A polishing machine presses a silicon wafer against a soft pad with rings of air, each at its own pressure. Afterwards, the film removed is measured at fifty radii. Can we work back to the pressures? Here is a calculation that treats the wafer as an elastic plate and the pad as a bed of independent springs, with no retaining ring around the wafer.

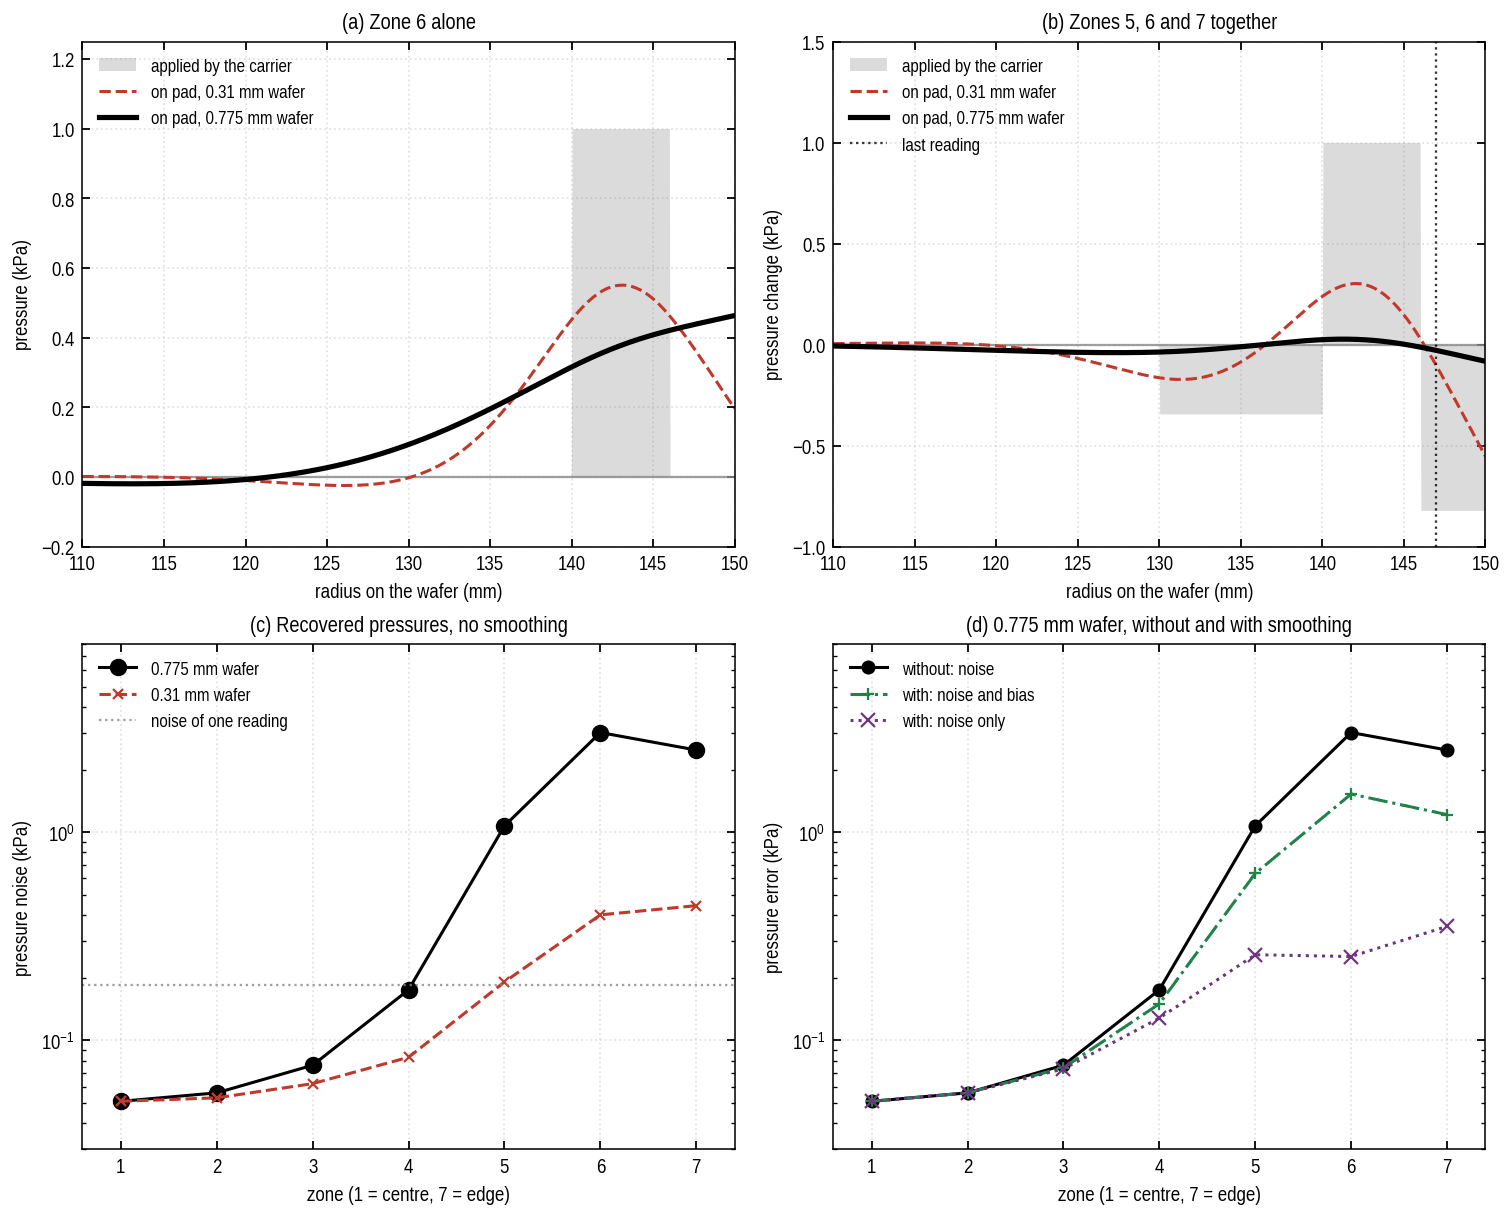

**(a) Stiffness spreads a push.** Only the grey ring is pressed. Under the thin wafer, the pad feels a hump there. Under the standard 0.775 mm wafer, follow the black curve to find where the pad is pressed hardest: it lies outside the ring that did the pushing.

**(b) Some pushes almost vanish.** Now raise one ring's pressure and lower its neighbours', starting from a steady pressure everywhere. The spread-out pushes nearly cancel. Compare the black curve's largest departure from zero, left of the last reading, with the uncertainty of one reading, the dotted level in (c).

**(c) What vanishes returns as noise.** Working backwards, small measurement errors can be mistaken for a large amount of the hidden pattern. It leaves a signature: divide the black values for zones 5, 6 and 7 by the largest of them. You get, closely, the heights of the grey blocks in (b), signs aside. Thinning the wafer, with all else unchanged, cuts the noise in zone 6 more than sevenfold, so stiffness causes most of the trouble.

**(d) Calm is not accuracy.** Suppose we favour answers in which neighbouring pressures are similar. In zone 6, the scatter (purple) falls about twelvefold, but the total error (green) only halves. The true pressures in this example, 23, 20 and 22 kPa in zones 5 to 7, contain a dip much like the hidden pattern turned upside down. Smoothing largely erases it, every time. Repeating the measurement would reveal the purple scatter; the rest of the green error would repeat too, unnoticed.